To first order in the threshold shifts, the read noise margin M of one lobe of a six-transistor SRAM cell has the variance

σ_M² = Σᵢ Sᵢ² A_VT²/(Wᵢ Lᵢ),  Sᵢ = ∂M/∂V_T,i at the nominal point.  (1)

The sum runs over the six transistors, with thresholds V_T,i, gate widths Wᵢ and gate lengths Lᵢ. A_VT is the mismatch coefficient of a single transistor. Each comment below supplies one step.

1. On the circuit and its signs

The read is treated as static. Both bitlines are held at the supply voltage V_DD, and the wordline at V_WL; the underdrive is V_DD − V_WL. Half-cell j (j = 1, 2) has a pull-down Dj, a pull-up Pj and an access transistor Aj. The halves are nominally identical, and the thresholds are the sole random quantities. Thresholds are counted as magnitudes, so raising one weakens the transistor, whether n-channel or p-channel.

Let a be the input voltage of a half-cell and b its output voltage. With no gate current, the net current into the output node vanishes in a steady state:

F(a, b) = I_P + I_A − I_D = 0.  (2)

We take each current to depend on its gate voltage V_G and threshold through V_G − V_T (n-channel) or −V_G − V_T (p-channel). The derivative γ = −∂I/∂V_T ≥ 0 is then the transconductance of that transistor. Define

g = −∂F/∂a = γ_D + γ_P,  h = −∂F/∂b,  G = g + h.

The premises are h ≥ 0 and G > 0 on the transfer curve defined by (2).

2. On which margin is meant

Call the storage-node voltages x and y. Half-cell 1 has input y and output x; half-cell 2 has input x and output y. Their transfer curves in the (x, y) plane enclose two lobes. Take the lobe with x low and y high, and let each diagonal y − x = u through it cut each curve once, at x = s₁(u) and x = s₂(u):

F₁(s₁ + u, s₁) = 0,  F₂(s₂, s₂ + u) = 0.  (3)

The two points are opposite corners of a square with sides parallel to the axes and of length m(u) = s₂ − s₁. The lobe margin is the side of the largest such square:

M = max m(u), the maximum being taken over u in the lobe.

To see that this is a noise voltage, insert two sources of strength V_n that both oppose the stored state. A steady state then obeys F₁(y − V_n, x) = 0 and F₂(x + V_n, y) = 0. These are equations (3) with s₁ = x, s₂ = x + V_n and u = y − x − V_n. Hence V_n = m(u), and M is the largest noise voltage for which this lobe still contains a steady state.

3. On where the largest square sits

Differentiating (3) with respect to u gives −G₁ ∂s₁/∂u − g₁ = 0 and −G₂ ∂s₂/∂u − h₂ = 0. Therefore

∂m/∂u = g₁/G₁ − h₂/G₂.  (4)

At the maximum, u = u₀, this vanishes. Multiplying out g₁(g₂ + h₂) = h₂(g₁ + h₁) leaves

g₁g₂ = h₁h₂.  (5)

Since g/h is the magnitude of a half-cell's voltage gain, the product of the two gains is 1. The separate gains need not be 1. From here on, g, h and γ of each half-cell are evaluated at its own corner of the largest square.

4. On why the motion of the square drops out

A threshold shift deforms a curve and also moves u₀. Assume that the F_j are twice continuously differentiable near the corners and that the maximum is unique, with ∂²m/∂u² < 0. The implicit function theorem then makes u₀ a differentiable function of the thresholds, and the chain rule gives

Sᵢ = ∂m/∂V_T,i + (∂m/∂u)(∂u₀/∂V_T,i) = ∂m/∂V_T,i,

because ∂m/∂u = 0 at u₀. The sensitivities can thus be computed on the fixed diagonal of the nominal cell.

5. On the six sensitivities

At fixed u, differentiating (3) with respect to a threshold in half-cell j gives ∂s_j/∂V_T,i = (∂F_j/∂V_T,i)/G_j. By (2), ∂F/∂V_T equals +γ_D for the pull-down, −γ_P for the pull-up and −γ_A for the access transistor. With m = s₂ − s₁,

S_D1 = −γ_D1/G₁,  S_P1 = +γ_P1/G₁,  S_A1 = +γ_A1/G₁,
S_D2 = +γ_D2/G₂,  S_P2 = −γ_P2/G₂,  S_A2 = −γ_A2/G₂.  (6)

These are pure numbers. Partner transistors enter with opposite signs, and their magnitudes can differ because they work at different corners.

The wordline enters through V_WL − V_T of the two access transistors. Lowering it is equivalent to raising both their thresholds, so

∂M/∂V_WL = −(S_A1 + S_A2).  (7)

The Sᵢ themselves depend on V_WL and must be evaluated at the underdrive in question.

6. On the area law and a factor of 2

Model the shift δᵢ of a threshold as the average, over the gate, of a local random contribution φ(r). Let φ have zero mean and no correlation between distinct points:

⟨φ(r)φ(r′)⟩ = A_VT² δ²(r − r′).

Angle brackets denote the ensemble mean and δ² is the two-dimensional Dirac function. In ⟨δᵢδₖ⟩, one integration removes the Dirac function. The other gives the area shared by the two gates, which is WᵢLᵢ for i = k and zero otherwise. Dividing by the two gate areas yields Pelgrom's law:

σᵢ² = ⟨δᵢ²⟩ = A_VT²/(WᵢLᵢ),  ⟨δᵢδₖ⟩ = 0 for i ≠ k.  (8)

The difference between the thresholds of two equal transistors has the variance 2A_VT²/(WL). A coefficient defined through that difference must therefore be divided by √2 before it is used in (1). One coefficient is taken here for both channel types; with two, each term of (1) carries its own.

7. On adding squares

Let M₀ be the nominal margin. By Taylor's theorem, M = M₀ + Σᵢ Sᵢδᵢ plus a remainder of second order in the shifts. Keep the linear part. Its mean is M₀, and its variance is

σ_M² = Σᵢ Σₖ SᵢSₖ⟨δᵢδₖ⟩ = Σᵢ Sᵢ²σᵢ².

Inserting (8) gives (1). The step uses the linearisation and the absence of correlation. It does not require Gaussian shifts.

8. On a check and a lower bound

Add the magnitudes in (6) for the four latch transistors D1, P1, D2 and P2. The sum is g₁/G₁ + g₂/G₂. At the maximum, (4) gives g₁/G₁ = h₂/G₂, so

|S_D1| + |S_P1| + |S_D2| + |S_P2| = 1.  (9)

Write each term as the product of |Sᵢ|/√(WᵢLᵢ) and √(WᵢLᵢ). The Cauchy–Schwarz inequality gives 1 ≤ Ω Σ Sᵢ²/(WᵢLᵢ), where the sum covers these four transistors and Ω is their total gate area. The access transistors add non-negative terms to (1), hence

σ_M ≥ A_VT/√Ω.  (10)

Within these premises, no choice of underdrive brings the spread below this bound.

9. On why the formula belongs to one lobe

The cell must hold either datum, so its static noise margin is SNM = min(M, N), where N is the margin of the other lobe. By symmetry, N has the same nominal value and variance as M, and its sensitivities are (6) with the labels 1 and 2 exchanged. The correlation coefficient of the linearised margins is therefore

ρ = 2(S_D1 S_D2 σ_D² + S_P1 S_P2 σ_P² + S_A1 S_A2 σ_A²)/σ_M²,  (11)

and the signs in (6) make ρ ≤ 0. At the nominal point M = N, while their slopes differ. The minimum has a kink there, so it cannot replace M in (1).

Now add the premise that the shifts are jointly Gaussian, and write

SNM = (M + N)/2 − |M − N|/2.

The half-sum and half-difference have the variances σ_M²(1 + ρ)/2 and σ_M²(1 − ρ)/2. They are uncorrelated and jointly Gaussian, hence independent. The mean magnitude of a centred Gaussian variable is √(2/π) times its standard deviation, so

⟨SNM⟩ = M₀ − σ_M √((1 − ρ)/π),
σ_SNM² = σ_M² [1 − (1 − ρ)/π].  (12)

For the second line, add the two variances and subtract the squared mean of |M − N|/2.

If the linear form is adopted for shifts of any size, one lobe margin is negative with probability Q = ½ erfc(z/√2), where z = M₀/σ_M. The event SNM < 0 is the union of two such events, so its probability lies between Q and 2Q.

10. A numerical illustration

Take V_DD = 0.6 V and V_WL = 0.5 V, an underdrive of 100 mV. The model cell has these assumed parameters:

• nominal threshold V_T = 0.25 V and gate length 40 nm for all transistors;
• widths W_D = 120 nm, W_A = 80 nm and W_P = 60 nm;
• A_VT = 2 mV·µm.

The assumed n-channel current is

I = (k/2){[V_G − V_source − V_T]₊² − [V_G − V_drain − V_T]₊²},

with [v]₊ = max(v, 0). For the p-channel current the terminal voltages change sign. The factor k is proportional to W/L and, at equal W/L, is assumed to be 0.5 times as large for a p-channel as for an n-channel device. Thus r = k_A/k_D = 0.667 and q = k_P/k_D = 0.250.

Put c = V_WL − V_T and w = V_DD − 2V_T. For V_T ≤ u ≤ V_DD − V_T, D1 and P2 are in the linear region, A1 and D2 are saturated, and P1 and A2 are off. Equations (3) become

s₁² + 2(u − V_T)s₁ = r(c − s₁)²,
(s₂ − V_T)² = q[(V_DD − V_T − s₂)² − (u − V_T)²].

With B = u − V_T + rc, their roots are

s₁ = [√(B² + r(1 − r)c²) − B]/(1 − r),
s₂ = V_T + [√(qw² − q(1 − q)(u − V_T)²) − qw]/(1 − q).

P1 is indeed off: its gate voltage s₁ + u does not fall with u and starts at 0.362 V, above V_DD − V_T. A2 is off because its storage node lies at or above 2V_T, which exceeds c.

On this interval s₁ is strictly convex and s₂ strictly concave, so m is strictly concave. For smaller u, s₂ stays at 0.283 V, which exceeds c; then h₂ = 0, and by (4) m does not fall. For larger u, g₂ = 0 and m does not rise. The stationary point inside the interval is therefore the maximum over the lobe.

Solving (5) gives u₀ = 308.8 mV, s₁ = 86.8 mV and s₂ = 274.1 mV, so M₀ = 187.2 mV. The conductances at the corners follow from the current law:

γ_D1 = k_D s₁,  γ_A1 = k_A(c − s₁),  h₁ = k_D(u₀ − V_T) + γ_A1,
γ_D2 = k_D(s₂ − V_T),  γ_P2 = k_P(V_DD − s₂ − u₀),  h₂ = k_P(u₀ − V_T).

The two gains are 0.518 and 1.93. Equations (6) and (8) give:

D1: S = -0.341, σ = 28.9 mV, share of σ_M² = 16.1 %
A1: S = 0.428, σ = 35.4 mV, share of σ_M² = 37.9 %
D2: S = 0.559, σ = 28.9 mV, share of σ_M² = 43.2 %
P2: S = -0.100, σ = 40.8 mV, share of σ_M² = 2.8 %

P1 and A2 are off and have S = 0. The magnitudes for D1, D2 and P2 add to 1, as (9) requires. Equation (1) gives the spread of the model cell,

σ_M = 24.5 mV,

above the bound of 16.7 mV from (10). By (7), further underdrive raises the nominal margin at a rate of 0.428 mV per mV.

The nominal margin $M_0$ is compared in the figure with its spread $\sigma_M$ from (1) as the wordline voltage varies, with $V_{DD}$ = 0.6 V and the transistor parameters held fixed and the largest square found anew at each point. Lowering $V_{WL}$ raises $M_0$ steadily, while $\sigma_M$ hardly changes and stays above the bound of 16.7 mV from (10). In this cell, underdrive thus improves the ratio $M_0/\sigma_M$ almost entirely through the nominal margin.

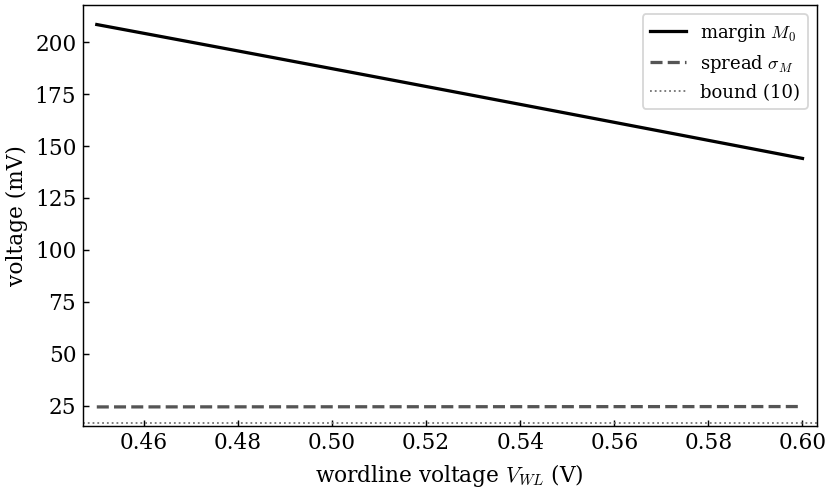

The lobes have the correlation ρ = −0.528. For linearised Gaussian margins, (12) gives a mean cell margin of 170 mV with a standard deviation of 17.6 mV. Each lobe margin lies z = 7.63 standard deviations above zero, and the probability of a negative cell margin in this linearised model is between 1.2 × 10⁻¹⁴ and 2.4 × 10⁻¹⁴.